\appendix
\section{Lattice curvature produced by inclined edge dislocations in a thick nitride}

A threading edge dislocation is the border of an extra half-plane of atoms. When its line leans away from the growth direction in the plane perpendicular to its Burgers vector, the half-plane changes length from one grown layer to the next, so that the layers differ in their stress-free lateral size. The following problems derive the resulting curvature and evaluate it for a model of Si-doped GaN.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The crystal is hexagonal and grows along its $c$ axis, which is the $z$ axis. It occupies $0\le z\le h$, with the growth face at $z=h$. The indices $i,j$ run over the basal coordinates $x,y$, repeated indices are summed, and $r^2=x^2+y^2$.

\item Each dislocation has a Burgers vector $b\,\mathbf e$ of length $b$ in the basal plane. Its unit tangent $\mathbf t$ points towards the growth face and makes the angle $A$ with the normal, $|A|<\pi/2$:
\begin{equation}
\begin{aligned}
\mathbf e&=(\cos\varphi,\ \sin\varphi,\ 0),\\
\mathbf m&=\hat{\mathbf z}\times\mathbf e=(-\sin\varphi,\ \cos\varphi,\ 0),\\
\mathbf t&=\hat{\mathbf z}\cos A+\mathbf m\sin A .
\end{aligned}
\label{eq:frame}
\end{equation}
The line thus leans in the plane perpendicular to its Burgers vector. The sign of $\mathbf e$ is fixed by the rule that the extra half-plane, a sheet of thickness $b$, extends from the line in the direction $\mathbf t\times\mathbf e$.

\item The density $\rho$ is the number of lines that cross unit area of a basal plane. The lines are spread uniformly over that plane and do not move once grown in. Angle brackets denote an average over the lines. The net Burgers vector vanishes, $\langle\mathbf e\rangle=0$. Unless a problem says otherwise, $\rho$ and $A$ are independent of $z$ and all lines have the same $A$.

\item Strains and stresses are averages over regions that contain many lines, and tension is positive. Elasticity is linear, with uniform elastic constants and a positive definite energy. Temperature and composition are uniform. Strains are small, and they are linear in the displacement gradients except in Problem~8. A free crystal carries no surface tractions and no body forces.

\item A basal plane displaced along $z$ by $w(x,y)$ has the curvature tensor $\partial_i\partial_j w$. A positive curvature means that the plane is concave as seen from the growth side.
\end{enumerate}

\subsection*{Problem 1. Geometry of one inclined line}

Show that the line of Eq.~\eqref{eq:frame} has pure edge character for every $A$. Find how much of its half-plane is lost between the heights $0$ and $z$, and find the line length per unit volume.

\paragraph{Solution.}
Both $\hat{\mathbf z}$ and $\mathbf m$ are perpendicular to $\mathbf e$, so $\mathbf t\cdot\mathbf e=0$ and the line has no screw component. Since $\mathbf m\times\mathbf e=-\hat{\mathbf z}$, the half-plane extends in the direction
\begin{equation}
\mathbf t\times\mathbf e=\mathbf m\cos A-\hat{\mathbf z}\sin A .
\label{eq:side}
\end{equation}
It lies on the $+\mathbf m$ side of the line and, for $A>0$, below it. A basal plane cuts the half-plane in a half-line that starts at the dislocation and runs along $\mathbf m$. On rising by $z$, the starting point advances along $\mathbf m$ by
\begin{equation}
\ell(z)=z\,\frac{\mathbf t\cdot\mathbf m}{\mathbf t\cdot\hat{\mathbf z}}=z\tan A .
\label{eq:ell}
\end{equation}
For $A>0$ the half-line is shortened by $\ell$, and for $A<0$ it is lengthened by $|\ell|$. Reversing $\mathbf e$ also reverses $\mathbf m$. Two dislocations with opposite Burgers vectors therefore lean in opposite directions when both shorten their half-planes. The statement that all half-planes are shortened in the same sense means that $A>0$ for every line in the convention of Eq.~\eqref{eq:frame}.

A slice of area $S$ and thickness $dz$ contains $\rho S$ segments, each of length $dz/\cos A$. The line length per unit volume is
\begin{equation}
\Lambda=\frac{\rho}{\cos A}.
\label{eq:Lambda}
\end{equation}

\subsection*{Problem 2. Stress-free strain of one family}

The eigenstrain $\varepsilon^*_{ij}(z)$ is the strain that a thin slice at height $z$ would take if it were cut out and left free, measured relative to the free slice at $z=0$. Find the contribution of a family of density $\rho_\varphi$ whose members share one direction $\mathbf e$.

\paragraph{Solution.}
Compared with the slice at $z=0$, the slice at height $z$ lacks one strip of half-plane for each dislocation. The strip has length $\ell(z)$, height $dz$ and thickness $b$. The upper slice is obtained from the lower one by removing these strips and closing each gap by a translation.

Consider a cut of area $\Sigma$ and unit normal $\mathbf n$ in a volume $V$, and let the side to which $\mathbf n$ points be translated by $\Delta\mathbf u$ relative to the other. By the divergence theorem, the cut adds $\Delta u_i\,n_j\,\Sigma/V$ to the mean displacement gradient of the stress-free volume. Closing a gap of thickness $b$ corresponds to $\mathbf n=\mathbf e$ and $\Delta\mathbf u=-b\,\mathbf e$. The slice has the volume $V=S\,dz$ and the total cut area $\Sigma=\rho_\varphi S\,\ell\,dz$. With Eq.~\eqref{eq:ell}, the family contributes
\begin{equation}
\varepsilon^*_{ij}(z)=-\rho_\varphi\,b\,z\tan A\;e_ie_j .
\label{eq:family}
\end{equation}
This is a contraction along the Burgers vector that grows linearly with height. All components with an index $z$ vanish. The tensor is symmetric, so the removal of the strips adds no rotation. It is also even in $\mathbf e$: families with opposite Burgers vectors and the same $A$ add their contractions, although their Burgers vectors cancel.

\subsection*{Problem 3. Average over the in-plane directions}

Sum Eq.~\eqref{eq:family} over all families. Evaluate the sum for a uniform distribution of $\varphi$ and for six equally populated directions $\langle11\bar20\rangle$. What changes if some half-planes are lengthened?

\paragraph{Solution.}
Small strains add, so that
\begin{equation}
\varepsilon^*_{ij}(z)=-z\,K_{ij},\qquad K_{ij}=\rho\,b\tan A\,\langle e_ie_j\rangle .
\label{eq:K}
\end{equation}
The double-angle formulas give
\begin{equation}
\langle e_ie_j\rangle=\frac12
\begin{pmatrix}
1+\langle\cos2\varphi\rangle & \langle\sin2\varphi\rangle\\
\langle\sin2\varphi\rangle & 1-\langle\cos2\varphi\rangle
\end{pmatrix}.
\label{eq:average}
\end{equation}
We call the population isotropic in the plane when $\langle\cos2\varphi\rangle=\langle\sin2\varphi\rangle=0$. A uniform distribution meets this condition, because both functions integrate to zero over a period. For the six directions $\varphi_k=\varphi_0+k\pi/3$, $k=0,\dots,5$, the sum of $\exp(2\mathrm i\varphi_k)$ is a geometric series with ratio $\exp(2\pi\mathrm i/3)$. The sixth power of this ratio is one, so the sum vanishes and the condition is met again. In both cases $\langle e_ie_j\rangle=\delta_{ij}/2$, and
\begin{equation}
\varepsilon^*_{ij}(z)=-g\,z\,\delta_{ij},\qquad g=\tfrac12\,b\,\rho\tan A .
\label{eq:g}
\end{equation}
The slice at height $z$ has lost the fraction $\rho b\ell=2gz$ of its area. The factor $1/2$ in $g$ expresses the equal division of this loss between two perpendicular directions.

If the inclination varies from line to line independently of $\varphi$, the same sum replaces $\tan A$ by $\langle\tan A\rangle$. In particular, if a fraction $p$ of the lines has the inclination $+A$ and the rest has $-A$, then $g$ is multiplied by $2p-1$. Equal numbers of shortened and lengthened half-planes leave no mean eigenstrain.

\subsection*{Problem 4. The free crystal}

Find the displacement, the stress and the orientation of the lattice in a free crystal with the eigenstrain of Eq.~\eqref{eq:K}. For an isotropic population, give the bow of a disc of radius $a$ and the change in direction of the $c$ axis across it. Compare with a crystal that is held flat.

\paragraph{Solution.}
The stress is proportional to the elastic strain, which is the total strain minus the eigenstrain. We look for a displacement whose strain equals the eigenstrain everywhere. Take
\begin{equation}
u_i=-z\,K_{ij}x_j,\qquad u_z=\tfrac12K_{ij}x_ix_j .
\label{eq:u}
\end{equation}
Because $K_{ij}$ is symmetric and constant, differentiation gives
\begin{equation}
\begin{aligned}
\varepsilon_{ij}&=\tfrac12(\partial_iu_j+\partial_ju_i)=-z\,K_{ij},\\
\varepsilon_{iz}&=\tfrac12(-K_{ij}x_j+K_{ij}x_j)=0,\qquad \varepsilon_{zz}=0 .
\end{aligned}
\end{equation}
The elastic strain and the mean stress therefore vanish. Zero stress satisfies the equilibrium equations and the conditions on a free surface of any shape. By Kirchhoff's uniqueness theorem for a positive definite elastic energy, Eq.~\eqref{eq:u} is the solution up to a rigid motion.

Each basal plane is displaced by $w=u_z$, so its curvature tensor is $K_{ij}$. For an isotropic population $K_{ij}=\kappa\,\delta_{ij}$, and the curvature $\kappa$ and its radius $R$ are given by
\begin{equation}
\boxed{\;\kappa=\frac1R=\tfrac12\,b\,\rho\tan A\;}
\label{eq:result}
\end{equation}
Shortened half-planes make the crystal concave as seen from the growth side, and lengthened ones make it convex with the same magnitude of curvature. Neither the thickness nor an elastic constant appears. In terms of the line length per volume, Eq.~\eqref{eq:Lambda}, the same result reads $\kappa=\tfrac12 b\Lambda\sin A$.

For a population that is not isotropic, the trace of Eq.~\eqref{eq:average} is still one, so Eq.~\eqref{eq:result} gives the mean of the two principal curvatures. If all Burgers vectors lie along $\pm x$, the crystal bends into a cylinder with $K_{xx}=b\rho\tan A$ and $K_{yy}=0$.

The removal of the strips adds no rotation, so the lattice turns with the rotation of the displacement field. In the isotropic case the rotation vector $\boldsymbol\omega$ and the local direction $\mathbf c$ of the $c$ axis are
\begin{equation}
\begin{aligned}
\boldsymbol\omega&=\tfrac12\nabla\times\mathbf u=\kappa\,(y,\,-x,\,0),\\
\mathbf c&=\hat{\mathbf z}+\boldsymbol\omega\times\hat{\mathbf z}=(-\kappa x,\,-\kappa y,\,1).
\end{aligned}
\label{eq:axis}
\end{equation}
For $\kappa>0$ the axes converge towards a centre of curvature on the growth side. The bow $\delta$, defined as the height of the rim above the centre, and the angle $\Delta\theta$ between the $c$ axes at the ends of a diameter are
\begin{equation}
\delta=\tfrac12\kappa a^2,\qquad \Delta\theta=2\kappa a .
\label{eq:bow}
\end{equation}
Since the solution holds for any shape, a wafer cut from this crystal with flat faces keeps the lattice curvature. The angle between its surface normal and the $c$ axis then varies across the face according to Eq.~\eqref{eq:axis}.

If instead a wide layer is held flat on a rigid base that leaves the slice at $z=0$ unstrained, its total in-plane strain is zero at every height. The elastic strain along each in-plane direction is then
\begin{equation}
\varepsilon^{\mathrm{el}}_{\mathrm{flat}}(z)=g\,z ,
\label{eq:flat}
\end{equation}
which is tensile for $A>0$. The strain gradient of the flat layer equals the curvature of the free one.

\subsection*{Problem 5. The same curvature from a Burgers circuit}

Derive Eq.~\eqref{eq:result} without the eigenstrain, by counting the dislocations that pass through a vertical section of a bent crystal with no mean elastic strain.

\paragraph{Solution.}
In the section $y=0$ the basal planes appear as concentric arcs. Draw a circuit from two such arcs, a distance $\Delta z$ apart, and two radial segments along the local $c$ axis. Let the lower arc have the radius $R$ and the length $L\ll R$. The upper arc subtends the same angle $L/R$ at the radius $R-\Delta z$, so it is shorter by $L\,\Delta z/R$. The lattice spacing is the same on both arcs. The difference in length must therefore be made up by half-planes that end inside the circuit, and it equals the $x$ component of the enclosed Burgers vector.

For lines of azimuth $\varphi$, the signed number that cross unit area of the section is their length per volume times $t_y=\sin A\cos\varphi$. Each carries the component $b\cos\varphi$. A line with negative $\cos\varphi$ crosses in the opposite direction and has the opposite component, so its contribution has the same sign. With Eq.~\eqref{eq:Lambda}, the enclosed component is
\begin{equation}
B_x=L\,\Delta z\,\Lambda\,b\sin A\,\langle\cos^2\varphi\rangle
=\tfrac12\,L\,\Delta z\;b\,\rho\tan A .
\end{equation}
The component $B_y$ contains $\langle\sin\varphi\cos\varphi\rangle$ and vanishes for an isotropic population. Setting $B_x=L\,\Delta z/R$ gives Eq.~\eqref{eq:result}. By Eq.~\eqref{eq:side}, the half-planes lie below their lines when $A>0$. They cross the lower arc and miss the upper one, which confirms that the centre of curvature lies on the growth side.

\subsection*{Problem 6. Density and inclination that vary with height}

Let $\rho$ and $A$ depend on $z$, with the population isotropic at every height. Find the curvature of a free plate whose width is large compared with $h$, away from its rim. Impose the conditions at the rim on the resultant force and moment, in the sense of Saint-Venant's principle.

\paragraph{Solution.}
Between $z$ and $z+dz$ each line present shortens its half-plane by $\tan A\,dz$. The argument of Problems~2 and~3 applies to this increment and gives
\begin{equation}
\begin{aligned}
\varepsilon^*_{ij}&=-G(z)\,\delta_{ij},\qquad G(z)=\int_0^z g(z')\,dz',\\
g(z)&=\tfrac12\,b\,\rho(z)\tan A(z).
\end{aligned}
\end{equation}
Away from the rim the strains depend on $z$ alone, and the free faces require $\sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0$. Let $\varepsilon^{\mathrm{el}}$ be the equal biaxial elastic strain and $\sigma$ the corresponding stress. Hooke's law for a hexagonal crystal reads
\begin{equation}
\sigma=(C_{11}+C_{12})\,\varepsilon^{\mathrm{el}}+C_{13}\,\varepsilon^{\mathrm{el}}_{zz},\qquad
0=2C_{13}\,\varepsilon^{\mathrm{el}}+C_{33}\,\varepsilon^{\mathrm{el}}_{zz}.
\end{equation}
Eliminating $\varepsilon^{\mathrm{el}}_{zz}$ gives $\sigma=M\varepsilon^{\mathrm{el}}$, with the biaxial modulus $M=C_{11}+C_{12}-2C_{13}^2/C_{33}$.

Compatibility requires the second $z$ derivative of the total in-plane strain to vanish. We write this strain as $\varepsilon_0-\kappa(z-h/2)$. As in Eq.~\eqref{eq:u}, the absence of shear makes $\kappa$ the curvature of the basal planes. The stress is
\begin{equation}
\sigma(z)=M\left[\varepsilon_0-\kappa\left(z-\frac h2\right)+G(z)\right].
\label{eq:stress}
\end{equation}
Zero resultant force, $\int_0^h\sigma\,dz=0$, makes $-\varepsilon_0$ equal to the mean of $G$ over the thickness. Zero moment, $\int_0^h(z-h/2)\,\sigma\,dz=0$, gives
\begin{equation}
\kappa\,\frac{h^3}{12}=\int_0^h\left(z-\frac h2\right)G(z)\,dz .
\label{eq:moment}
\end{equation}
The factor $z-h/2$ is the derivative of $-z(h-z)/2$, which vanishes at both faces. Integration by parts therefore yields
\begin{equation}
\kappa=\frac{6}{h^3}\int_0^h z\,(h-z)\,g(z)\,dz .
\label{eq:weight}
\end{equation}
The weight $6z(h-z)/h^3$ has unit integral, so a constant $g$ returns Eq.~\eqref{eq:result}. The weight is largest at the mid-plane and zero at the faces. By Eq.~\eqref{eq:stress}, the stress vanishes throughout the plate when $G$ is linear in $z$; any other $G$ leaves a residual stress in the free plate.

\subsection*{Problem 7. A seed, and a decreasing density}

Apply Eq.~\eqref{eq:weight} to two cases. (a) A layer of thickness $d$ with constant $g$ remains on a seed of thickness $H$. The seed has the same lattice and elastic constants, and its dislocations are upright. (b) There is no seed, $A$ is constant, and lines of opposite Burgers vector end in pairs so that $\rho(z)=\rho_0/(1+z/z_0)$, with $z_0>0$.

\paragraph{Solution.}
(a) The total thickness is $h=H+d$, and $g$ vanishes in the seed. With $\zeta=z/h$ and $f=d/h$,
\begin{equation}
\kappa=6g\int_{1-f}^{1}\zeta(1-\zeta)\,d\zeta=g\,f^2(3-2f).
\label{eq:seed}
\end{equation}
The factor $f^2(3-2f)$ rises monotonically from zero to one, so removing the seed increases the magnitude of the curvature to $|g|$. For $d\ll H$ the leading term is $3gd^2/H^2$. This equals Stoney's expression $6\bar\sigma d/(MH^2)$ with the mean film stress $\bar\sigma=Mgd/2$ that follows from Eq.~\eqref{eq:flat}.

(b) Put $g_0=\tfrac12b\rho_0\tan A$ and $s=h/z_0$. Polynomial division gives
\begin{equation}
\frac{\zeta(1-\zeta)}{1+s\zeta}=-\frac{\zeta}{s}+\frac{1+s}{s^2}-\frac{1+s}{s^2\,(1+s\zeta)} .
\end{equation}
Integrating from $0$ to $1$ and multiplying by $6$, we find
\begin{equation}
\kappa=g_0\,\Phi(s),\qquad
\Phi(s)=\frac{3(s+2)}{s^2}-\frac{6(1+s)\ln(1+s)}{s^3}.
\label{eq:decay}
\end{equation}
For small $s$ the expansion of the logarithm gives $\Phi=1-s/2+O(s^2)$. The integrand decreases with $s$ at every interior point, so $\Phi$ falls monotonically from one.

\subsection*{Problem 8. The lateral size allowed by the linear theory}

A disc bent into a bowl must stretch its mid-plane at second order in the slope. For constant $g>0$ and $h\ll a$, find the radius at which this stretching competes with bending. Use von K\'arm\'an plate theory, which keeps the square of the small slope in the mid-plane strain, and minimise the energy over the trial shapes $w=\kappa r^2/2$.

\paragraph{Solution.}
In plane stress the basal plane is elastically isotropic, with Young's modulus $E$, Poisson's ratio $\nu$ and $M=E/(1-\nu)$. The bending part of the elastic strain is $(g-\kappa)(z-h/2)$ in both directions, and its energy density is $M$ times its square. Integration over the disc gives
\begin{equation}
U_{\mathrm b}=\frac{\pi}{12}\,M a^2h^3(\kappa-g)^2 .
\end{equation}
Let $v(r)$ be the radial displacement of the mid-plane, counted from its uniform stress-free contraction. The elastic mid-plane strains are $\varepsilon_r=v'+\kappa^2r^2/2$ and $\varepsilon_\theta=v/r$, where a prime denotes $d/dr$. Eliminating $v$, and adding the condition of radial equilibrium, we have
\begin{equation}
(r\varepsilon_\theta)'-\varepsilon_r=-\tfrac12\kappa^2r^2,\qquad \sigma_\theta=(r\sigma_r)' .
\end{equation}
With $E\varepsilon_r=\sigma_r-\nu\sigma_\theta$ and $E\varepsilon_\theta=\sigma_\theta-\nu\sigma_r$, the solution that is regular at the centre and has $\sigma_r(a)=0$ is
\begin{equation}
\sigma_r=\frac{E\kappa^2}{16}\,(a^2-r^2),\qquad
\sigma_\theta=\frac{E\kappa^2}{16}\,(a^2-3r^2).
\end{equation}
Its energy is
\begin{equation}
U_{\mathrm s}=\frac{h}{2E}\int_0^a\left(\sigma_r^2+\sigma_\theta^2-2\nu\sigma_r\sigma_\theta\right)2\pi r\,dr
=\frac{\pi}{384}\,E\,h\,a^6\kappa^4 .
\end{equation}
The cross term between bending and stretching is odd about the mid-plane and integrates to zero. Setting the derivative of $U_{\mathrm b}+U_{\mathrm s}$ with respect to $\kappa$ to zero gives, for $q=\kappa/g$,
\begin{equation}
q+\left(\frac{a}{a_*}\right)^4q^3=1,\qquad
a_*=\frac{2}{(1-\nu)^{1/4}}\sqrt{\frac hg}.
\label{eq:size}
\end{equation}
Within the trial shapes, stretching lowers the curvature by the fraction $(a/a_*)^4$ to leading order. For a thin disc, Eq.~\eqref{eq:result} thus requires $(a/a_*)^4\ll1$, together with small strain, $gh\ll1$, and small slope, $ga\ll1$.

\subsection*{Problem 9. Silicon-doped GaN}

A Si-doped GaN layer of thickness $h=0.2$~mm contains edge dislocations of density $\rho=10^{8}\ \mathrm{cm^{-2}}$, inclined by $A=10^\circ$ so that all half-planes are shortened. Model it as a hexagonal crystal with six equally populated Burgers directions, an assumed Burgers length $b=0.32$~nm and an assumed Poisson's ratio $\nu=0.2$. The doping is uniform and enters the model through the given inclination.

(a) Find the curvature of the free crystal and the strain at the growth face when the layer is held flat. (b) Find the bow and the spread of the $c$ axis for a free disc of radius $a=2$~mm, and evaluate the size condition. (c) Find the curvature when the layer stays on a seed of thickness $H=0.1$~mm, and when there is no seed but the density decreases from the given value with an assumed length $z_0=0.05$~mm. (d) Examine a wafer of radius $25$~mm and the same thickness, and find the density or the inclination that gives it $R=10$~m.

\paragraph{Solution.}
All the following values belong to the model with the assumed parameters.

(a) The mean spacing of the lines is $\rho^{-1/2}=1\ \mu\mathrm m$, less than a hundredth of the thickness, so regions small compared with $h$ contain many lines. With $\tan A=0.176$, each half-plane is shortened by $\ell(h)=35.3\ \mu\mathrm m$ across the layer. Equation~\eqref{eq:result} gives
\begin{equation}
\kappa=\tfrac12\,b\,\rho\tan A=28.2\ \mathrm{m^{-1}},\qquad R=35.4\ \mathrm{mm},
\end{equation}
with the growth face concave. Held flat, the layer has by Eq.~\eqref{eq:flat} a tensile strain that rises linearly to $0.564$\,\% at the growth face. In the free crystal of Problem~4 this strain is removed by the bending.

(b) Equation~\eqref{eq:bow} gives a bow of $\delta=56.4\ \mu\mathrm m$ and a spread of $\Delta\theta=6.47^\circ$ across the diameter. The slope at the rim is $\kappa a=0.0564$. From Eq.~\eqref{eq:size}, $a_*=5.63$~mm and $(a/a_*)^4=0.0159$. The root of that equation is $q=0.985$, so within the trial shapes stretching lowers the curvature of this disc by $1.5$\,\%.

(c) On the seed, the layer makes up the fraction $f=0.667$ of the total thickness. Equation~\eqref{eq:seed} gives $\kappa=20.9\ \mathrm{m^{-1}}$, or $R=47.9$~mm. For the decreasing density, $s=4.0$ and the density at the growth face is $2.0 \times 10^{7}\ \mathrm{cm^{-2}}$. Equation~\eqref{eq:decay} gives $\Phi=0.371$, so that $\kappa=10.5\ \mathrm{m^{-1}}$ and $R=95.6$~mm. Inserting the density of the growth face into Eq.~\eqref{eq:result} would give the smaller value $5.64\ \mathrm{m^{-1}}$, because the weight in Eq.~\eqref{eq:weight} samples the interior, where the density is higher.

(d) At the given density and inclination the wafer has $a/a_*=4.44$. It violates the size condition of Problem~8, so the uniform curvature found in (a) describes small pieces such as the disc of (b) and cannot be assigned to the whole wafer. For a prescribed radius of curvature, Eq.~\eqref{eq:result} requires
\begin{equation}
\rho\tan A=\frac{2}{bR}.
\end{equation}
With $R=10$~m the wafer has $(a/a_*)^4=0.0049$, which meets the size condition, and its bow is $31.2\ \mu\mathrm m$. At the inclination of $10^\circ$ this radius requires a density of $3.54 \times 10^{5}\ \mathrm{cm^{-2}}$. At the density of $10^{8}\ \mathrm{cm^{-2}}$ it requires an inclination of $0.0358^\circ$.

The curvature is plotted against the density at $A=10^\circ$ and $h=0.2$~mm, from the linear result, Eq.~\eqref{eq:result}, and from Eq.~\eqref{eq:size} for the disc of radius $2$~mm and the wafer of radius $25$~mm. The disc stays close to the linear result up to the given density, whereas the wafer follows it at the prescribed $1/R$ but falls well below it once $a_*$ has shrunk to the wafer radius, at $\rho=5.1 \times 10^{6}\ \mathrm{cm^{-2}}$. At much higher densities stretching dominates, and within the trial shapes the curvature of the wafer grows only as $\rho^{1/3}$.

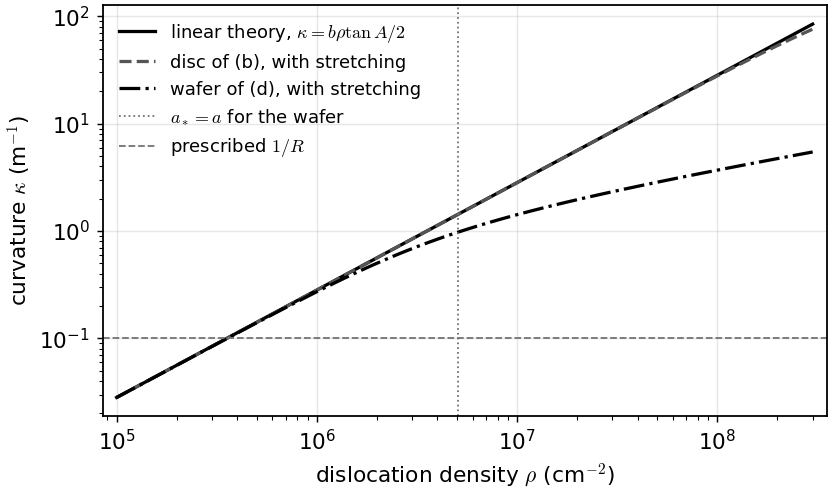

